Optimum setup time of a sense-amplifier flip-flop: limits and scaling

1. Model and conventions

I put the external clock edge at time zero and let the differential data cross zero at the input at time −x, so positive x means early data. The data reach the sense nodes after a delay td, the internal clock samples them instantaneously at time tc, and the output stage adds a delay tb. All three are constants. At the sampling instant the data at the sense nodes are a time u = x − x0 past their zero crossing, with x0 = td − tc.

The sample seeds a cross-coupled pair with a differential voltage v0. I take the pair as linear and noiseless, C dv/dt = g v, with node capacitance C and net regenerative conductance g. The voltage then grows exponentially with time constant τ = C/g, and the output stage fires when |v| reaches a level VL.

For a data ramp of slope s the seed is v0 = s u. Negative u returns the old value, and u = 0 leaves the pair metastable. For positive u, regeneration takes τ ln(VL/v0), so the clock-to-output delay is

tcq = t0 + τ ln[Ts/(x − x0)],  0 < u ≤ Ts,  (1)

with t0 = tc + tb and Ts = VL/s. For u > Ts the seed already exceeds VL, and I set tcq = t0. I minimise the data-to-output delay D = x + tcq and call the minimising x the optimum setup time x*.

2. Dimensional analysis and the optimum

The quantities C, g, VL and s supply two times, τ and Ts, while x0 and t0 shift the axes. With y = u/τ and k = Ts/τ, equation (1) gives

(D − x0 − t0)/τ = y + ln(k/y),  0 < y ≤ k.

Since k enters as an additive constant, it cannot move a stationary point, whose distance from x0 must be a pure number times τ.

The slope of the delay curve is dtcq/dx = −τ/u, so dD/dx vanishes at u = τ, where that slope is −1. The curvature τ/u² is positive. For k > 1 the minimum is therefore

x* = x0 + τ,  D* = x0 + t0 + τ[1 + ln(Ts/τ)].  (2)

The sum x0 + t0 = td + tb does not contain tc. Delaying the internal clock to tc = td + τ makes the optimum setup time zero and leaves D* unchanged: what leaves the setup time reappears in tcq.

For my model flip-flop I assume C = 4 fF, g = 0.5 mS, VL = 0.4 V, s = 10 mV/ps, td = 5 ps, tc = 12 ps and tb = 10 ps. All numbers below belong to this model. I get τ = 8 ps, Ts = 40 ps, k = 5, x0 = −7 ps and t0 = 22 ps. The optimum is x* = 1 ps, with tcq = 34.9 ps and D* = 35.9 ps.

3. Small and large k

For k ≤ 1, dD/dx = 1 − 1/y is negative throughout 0 < y < k, and D rises with unit slope beyond y = k. The minimum sits at the corner u = Ts and equals x0 + t0 + Ts. For k > 1, equation (2) lies below this corner value by τ(k − 1 − ln k), which starts as τ(k − 1)²/2. The two regimes join at k = 1.

As τ → 0 at fixed Ts, D* approaches td + tb with the correction τ(1 + ln k). Its logarithmic part exceeds the other part once k > e. The sensitivities are

∂D*/∂τ = ln k,  ∂D*/∂(ln Ts) = τ.

In the model, halving τ saves 7.67 ps. Doubling s saves τ ln 2 = 5.55 ps, a formula that requires k ≥ 2.

4. Small and large departures from the optimum

Subtracting (2) removes k:

D − D* = τ f(y),  f(y) = y − 1 − ln y.

An allowed excess ετ defines a window between the two roots y₋ < 1 < y₊ of f(y) = ε, provided y₊ ≤ k. With δ = y − 1, f = δ²/2 − δ³/3 + …, and inversion for small ε gives

y± ≈ 1 ± √(2ε) + 2ε/3.

The last term shifts the window toward early data. For large ε I iterate y = exp(y − 1 − ε) for the lower root and y = 1 + ε + ln y for the upper:

y₋ ≈ a + a², with a = exp(−1 − ε),
y₊ ≈ 1 + ε + ln(1 + ε).

The late edge closes exponentially on the metastable point, while the early edge recedes linearly. I place the crossover at ε = 1/2, where the purely quadratic form of f would put y₋ at zero.

An allowance of 1 ps, or ε = 0.125, admits x from −2.36 ps to 5.69 ps. Data arriving at x = 0 cost 0.068 ps above D*.

These roots also govern a chain of identical flip-flops separated by a logic delay tL and clocked with period T. Successive arrivals obey xₙ₊₁ = T − tL − tcq(xₙ). Writing T = tL + D* + ετ, I obtain

yₙ₊₁ = 1 + ε + ln yₙ.

For ε > 0 the fixed points are y±, and a small disturbance is multiplied by 1/y per stage. The early point is stable and the late one unstable, with factors 0.630 and 1.73 for the allowance above. They merge at ε = 0, where the delay curve has slope −1. For ε < 0, yₙ₊₁ − yₙ = ε − f(yₙ) ≤ ε, so the data slip at every stage until capture fails. The shortest period with a steady arrival time is thus tL + D*.

5. Small and large timing uncertainty

Now I let the arrival at one flip-flop lie anywhere within ±J of a nominal value u, and define j = J/τ. Because f is convex, the worst delay occurs at an end of the interval and is least when both ends give equal delays. That condition reads 2J = τ ln[(u + J)/(u − J)], so

u = J coth j,
Dworst − D* = τ[j coth j − 1 + ln(sinh j/j)],

provided u + J ≤ Ts. Expanding for small j gives

u ≈ τ(1 + j²/3),  Dworst − D* ≈ τ(j²/2 − j⁴/36).

For large j, expansion in exp(−2j) gives

u ≈ J[1 + 2 exp(−2j)],
Dworst − D* ≈ τ[2j − 1 − ln(2j) + (2j − 1) exp(−2j)].

The asymptotes u = τ and u = J cross at j = 1. An assumed J = 4 ps moves the best nominal x to 1.66 ps and costs 0.986 ps. An assumed J = 16 ps moves it to 9.60 ps and costs 13.4 ps.

6. Slow and fast data edges

To find what the ramp premise leaves out, I replace it by a seed that settles with time constant θ:

v0 = Vm[1 − exp(−u/θ)],  Vm ≤ VL.

Its initial slope is s = Vm/θ, so Ts = θVL/Vm. The delay becomes

tcq = t∞ − τ ln[1 − exp(−u/θ)],  t∞ = t0 + τ ln(VL/Vm).

This curve is convex, and its slope is −1 where exp(u/θ) − 1 = τ/θ. With r = τ/θ, the optimum is

u* = θ ln(1 + r),  D* = x0 + t∞ + P,
P = θ ln(1 + τ/θ) + τ ln(1 + θ/τ).  (3)

For slow edges, r ≪ 1,

u* ≈ τ(1 − r/2),  P ≈ τ[1 + ln(1/r) + r/2 − r²/6].

Since ln(VL/Vm) + ln(1/r) = ln k, this recovers (2), with a leading correction τr/2 to the delay. P is symmetric under exchange of τ and θ, so for fast edges, r ≫ 1,

u* ≈ θ(ln r + 1/r),  P ≈ θ[1 + ln r + 1/(2r)].

As θ → 0 at fixed Vm, the optimum approaches x0 and D* approaches x0 + t∞. The crossover is the symmetric point r = 1, where u* = τ ln 2 and P = 2τ ln 2.

Keeping s and assuming Vm = 0.2 V, I have θ = 20 ps and r = 0.400. Equation (3) gives x* = −0.27 ps and D* = 37.3 ps. The delay exceeds the ramp result by 1.42 ps, against 1.60 ps from the leading correction and 1.39 ps with the next term included.

An assumed fast edge of θ = 2 ps at the same Vm has r = 4. It gives x* = −3.78 ps and P = 5.00 ps, against 5.02 ps from the large-r form, and the minimum data-to-output delay falls to 25.5 ps.

Compared with the ramp, the slow edge (θ = 20 ps) raises the minimum of D against x only slightly, while the fast edge (θ = 2 ps) gives a lower, sharper minimum closer to x0. The plot holds τ = 8 ps, x0 = −7 ps and t0 = 22 ps fixed, with s = 10 mV/ps for the ramp and Vm = 0.2 V for both settling edges. All three curves diverge as late data approach the metastable point x0 and rise with at most unit slope for early data.

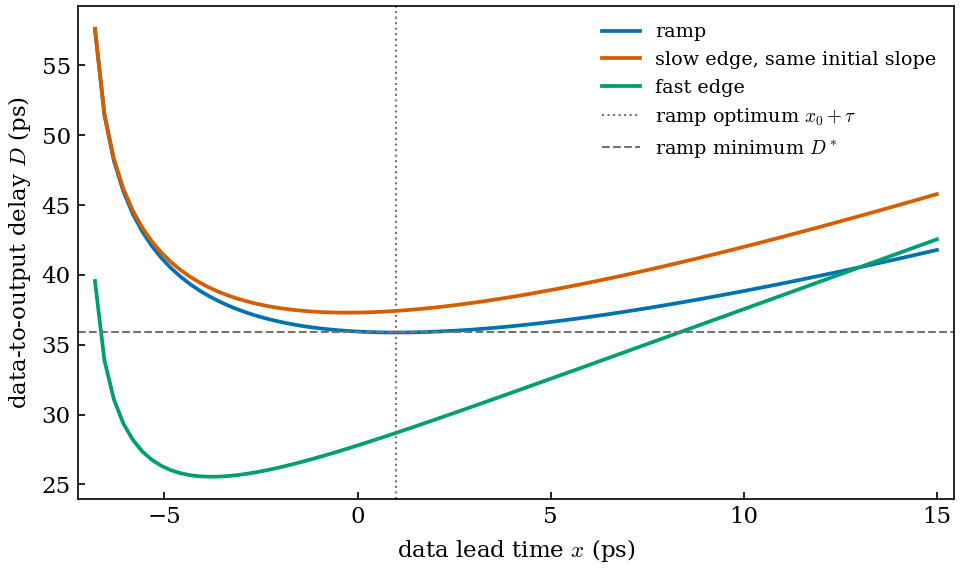

